Dear colleague,

At equal beam current $I$ and dose $D$, vector writing beats raster writing when the settling time spent per unit area is shorter than the time the raster beam spends blanked per unit area:

$$m\,t<(1-c)\,\frac{D}{I}.$$

Here $c$ is the written fraction of the area, $m$ the number of figures per unit area and $t$ the settling time per figure. I derive this condition by counting addresses, then turn it into a limit on current and on figure length for your dense line-space layer.

## Premises and conventions

1. The layer has area $A$ and is divided into square addresses of side $a$. Figure edges lie on this grid and figures do not overlap. The written area is $cA$ with $0<c<1$, and there are $M=mA$ figures.
2. The dose $D$ is the charge sent to a written address divided by $a^2$. It is the same for every written address. $I$ and $D$ are magnitudes, so the sign of the electron charge does not enter.
3. One beam writes the layer in either mode. Its current is $I$ while it is unblanked, and each written address is exposed once.
4. In raster mode the beam position steps through all addresses, written or empty, with one constant dwell time. Over empty addresses the beam is blanked and the stepping continues at the same rate.
5. In vector mode the beam visits the written addresses, figure by figure, with the same dwell time as in raster mode. Before each figure the deflection moves and settles for a time $t>0$ with the beam blanked. Steps inside a figure cost no further time.
6. All remaining time, such as stage motion and calibration, is the same in both modes. I call it $T_0$.

## Dwell time on one address

A written address must receive the charge $Da^2$. A constant current $I$ delivers the charge $I\tau$ in a dwell time $\tau$. Equating the two gives

$$I\tau=Da^2,\qquad \tau=\frac{Da^2}{I}.$$

Premises 4 and 5 make this the dwell time in both modes. In raster mode it also applies to the empty addresses, because the stepping rate is constant.

## Raster time

The area contains $N=A/a^2$ addresses. The raster visits each of them for a time $\tau$, so

$$T_R=T_0+N\tau=T_0+\frac{A}{a^2}\,\frac{Da^2}{I}=T_0+\frac{AD}{I}.$$

The address size cancels: a finer grid has more addresses, each with a proportionally shorter dwell. The coverage does not appear either, because blanking removes charge from the layer but no time from the scan.

A charge balance confirms this reading. During the scan time $AD/I$, a beam that was never blanked would deliver $AD$. The written addresses receive $cAD$. The blanker therefore intercepts $(1-c)AD$, which at current $I$ corresponds to a blanked time

$$T_{\text{blank}}=(1-c)\,\frac{AD}{I}.$$

This is the time that vector writing can save.

## Vector time

The written addresses number $cA/a^2$, since the figures do not overlap and their edges follow the grid. Their total exposure time is

$$\frac{cA}{a^2}\,\tau=\frac{cAD}{I}.$$

Each of the $M=mA$ figures adds one settling time. The sum is

$$T_V=T_0+\frac{cAD}{I}+mA\,t.$$

If the settling times differ from figure to figure, let $t_k$ belong to figure $k$. Their sum is $\sum_k t_k=M\bar t$, where $\bar t$ is the arithmetic mean over the figures. The formula then holds with $t$ replaced by $\bar t$. The figures may also differ in size, because their areas enter through the total $cA$.

## The crossover

Subtracting the two times removes $T_0$:

$$T_R-T_V=\frac{AD}{I}-\frac{cAD}{I}-mA\,t
=A\left[(1-c)\frac{D}{I}-m\,t\right].$$

Since $A>0$, the sign of the difference is the sign of the bracket. Vector writing is faster, $T_V<T_R$, if and only if

$$m\,t<(1-c)\,\frac{D}{I}.$$

Equality gives equal writing times, and the reversed inequality makes raster writing faster. Both sides are times per unit area: $m$ is a number per area, and $D/I$ is a charge per area divided by a charge per time.

## The same condition for a single figure

Division by $m$ gives a form that you can compare directly with a deflection measurement. On average, each figure has a written area $c/m$ and an accompanying empty area $(1-c)/m$. The crossover condition becomes

$$t<\frac{D}{I}\,\frac{1-c}{m}.$$

The right side is the time for which the raster beam is blanked per figure. Vector writing wins when settling on a figure takes less time than stepping over the empty area that belongs to it.

The mean exposure time of a figure is its written area times $D/I$:

$$t_e=\frac{D}{I}\,\frac{c}{m}.$$

Eliminating $m$ between the last two expressions gives

$$t<\frac{1-c}{c}\,t_e.$$

At half coverage the prefactor is 1. The rule for your layer is therefore short: **vector writing is faster when the settling time is shorter than the mean exposure time of a figure.**

## Crossover current and gain

Now keep the pattern, the dose and the settling time fixed, and vary the current. Multiplying the crossover condition by the positive quantity $I/(mt)$ gives

$$I<I^*,\qquad I^*=\frac{(1-c)D}{m\,t}.$$

There is one crossover, because the time difference per area falls steadily with current:

$$\frac{d}{dI}\,\frac{T_R-T_V}{A}=-\frac{(1-c)D}{I^2}<0.$$

The reason lies in the two time formulas. A larger current shortens every exposure, including the blanked part of the raster scan, but leaves the settling time unchanged.

For the ratio of the two times, set $T_0=0$, so that pure writing times are compared. Then

$$S=\frac{T_R}{T_V}=\frac{D/I}{cD/I+mt}=\frac{1}{c+mtI/D}.$$

The definition of $I^*$ gives $mt/D=(1-c)/I^*$. Substitution yields

$$S=\frac{1}{c+(1-c)\,I/I^*}.$$

At $I=I^*$ the denominator is 1 and the two modes take equal time. As $I/I^*$ tends to zero, $S$ rises towards $1/c$. For any positive current the second term in the denominator is positive, so $S<1/c$. At half coverage,

$$S=\frac{2}{1+I/I^*},$$

and vector writing gains less than a factor of 2, however fast the deflection settles.

## Dense lines and spaces

Let the lines have width $w$ and period $p$. The pattern data divide each line into segments of length $\ell$ that abut end to end, and each segment counts as one figure with its own settling time. Take the area to be a whole number of cells of size $p\times\ell$. Every cell contains one figure of area $w\ell$, hence

$$c=\frac{w\ell}{p\ell}=\frac{w}{p},\qquad m=\frac{1}{p\,\ell}.$$

The segment length drops out of the coverage but stays in the figure density. Two data sets can therefore describe the same exposed layer and still have different vector writing times. Halving $\ell$ doubles the settling contribution $mt$ and leaves the raster time as it was.

The empty area per figure is

$$\frac{1-c}{m}=\left(1-\frac{w}{p}\right)p\,\ell=(p-w)\,\ell.$$

Inserting it in the single-figure condition gives

$$t<\frac{D\,(p-w)\,\ell}{I}.$$

Solved for the current and for the segment length, this reads

$$I<I^*=\frac{D\,(p-w)\,\ell}{t},\qquad
\ell>\ell^*=\frac{I\,t}{D\,(p-w)}.$$

The second form is a rule for preparing the data: segments longer than $\ell^*$ favour vector writing, and shorter ones favour raster writing. At half coverage $p-w=w$, so both formulas contain the line width alone:

$$I^*=\frac{D\,w\,\ell}{t},\qquad \ell^*=\frac{I\,t}{D\,w}.$$

They also show what a shrink of the layout does. Multiply $w$, $p$ and $\ell$ by a common factor $s$, with $D$ and $t$ fixed. The coverage stays the same, the figure density becomes $m/s^2$, and the crossover current becomes $s^2I^*$. If the segments keep their length while $w$ and $p$ shrink, the crossover current becomes $sI^*$. For $s<1$ both changes move the crossover towards lower current, and the shrink that includes the segment length moves it further.

## Numerical illustration: a layer at half coverage

Take a model line-space layer with coverage 50 percent and period 40 nm, so that the lines are 20 nm wide. The data divide them into segments 200 nm long. The dose is 2 C/m², the current is 10 nA and the address side is 4 nm. The settling time per segment is an assumed 500 ns. I set $T_0=0$.

**Dwell time.** Each address takes

$$\tau=\frac{Da^2}{I},$$

which is 3.20 ns.

**Single-figure test.** The exposure time of one segment is

$$t_e=\frac{D\,w\,\ell}{I},$$

which is 800 ns. The assumed settling time is shorter, so the half-coverage rule selects vector writing.

**Writing times.** The figure density $m=1/(p\ell)$ is 1.25 × 10⁸ per mm². The times per unit area follow from the formulas above:

| Contribution | Raster (s/mm²) | Vector (s/mm²) |
|---|---:|---:|
| Beam on written addresses | 100 | 100 |
| Beam blanked over empty addresses | 100 | 0 |
| Settling | 0 | 62.5 |
| Total | 200 | 162.5 |

The first row is common to both modes. The choice rests on the second and third rows, which are the two sides of the crossover condition. The ratio of the totals is $S=$ 1.23.

**Distance from the crossover.** With these segments, the crossover current $I^*$ is 16 nA. At the stated current, the crossover segment length $\ell^*$ is 125 nm. The stated current lies below the first limit and the stated segment length above the second, so both tests agree with the totals.

Raster and vector writing times per unit area are compared here as the current varies, with the coverage held at 50 percent, the period at 40 nm, the segment length at 200 nm, the dose at 2 C/m², the settling time at 500 ns and $T_0=0$. Vector writing is faster below $I^*$ and raster writing above it. The raster time keeps falling in inverse proportion to the current, while the vector time levels off towards the settling contribution $mt$.

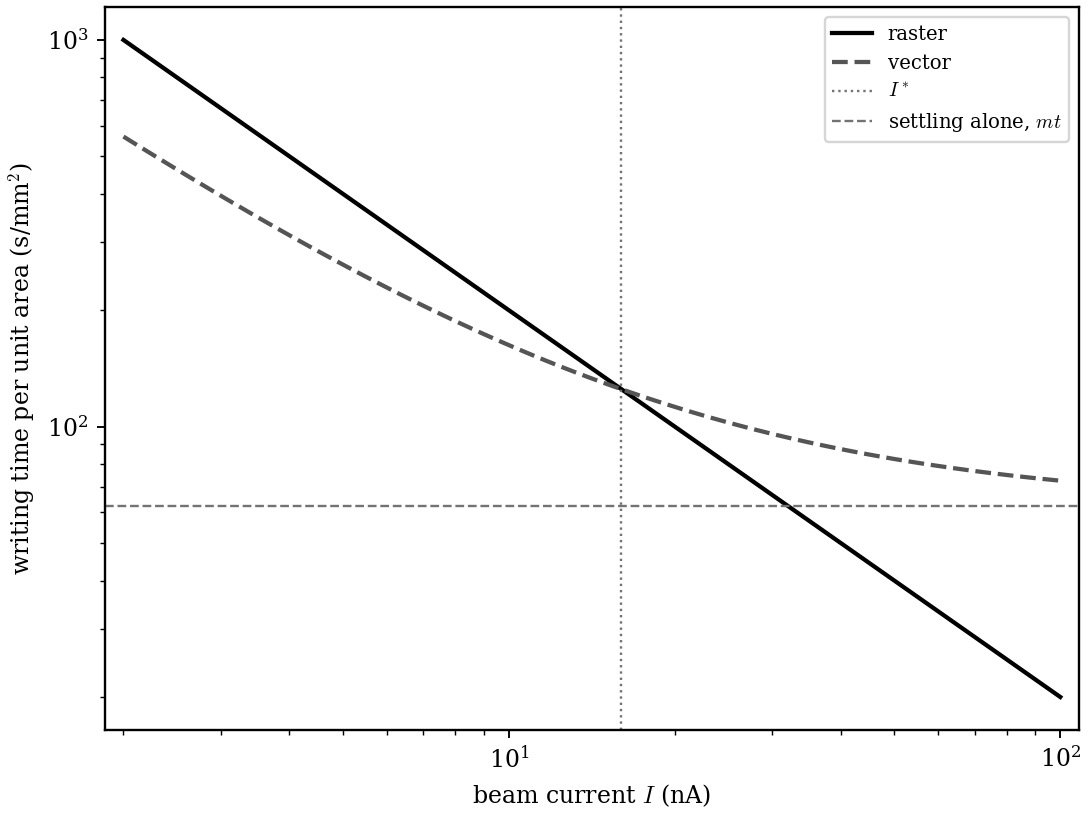

For this model layer, vector writing is the faster choice. Raster writing would take over if the current were raised above $I^*$ at fixed segment length, or if the lines were divided into segments shorter than $\ell^*$ at fixed current.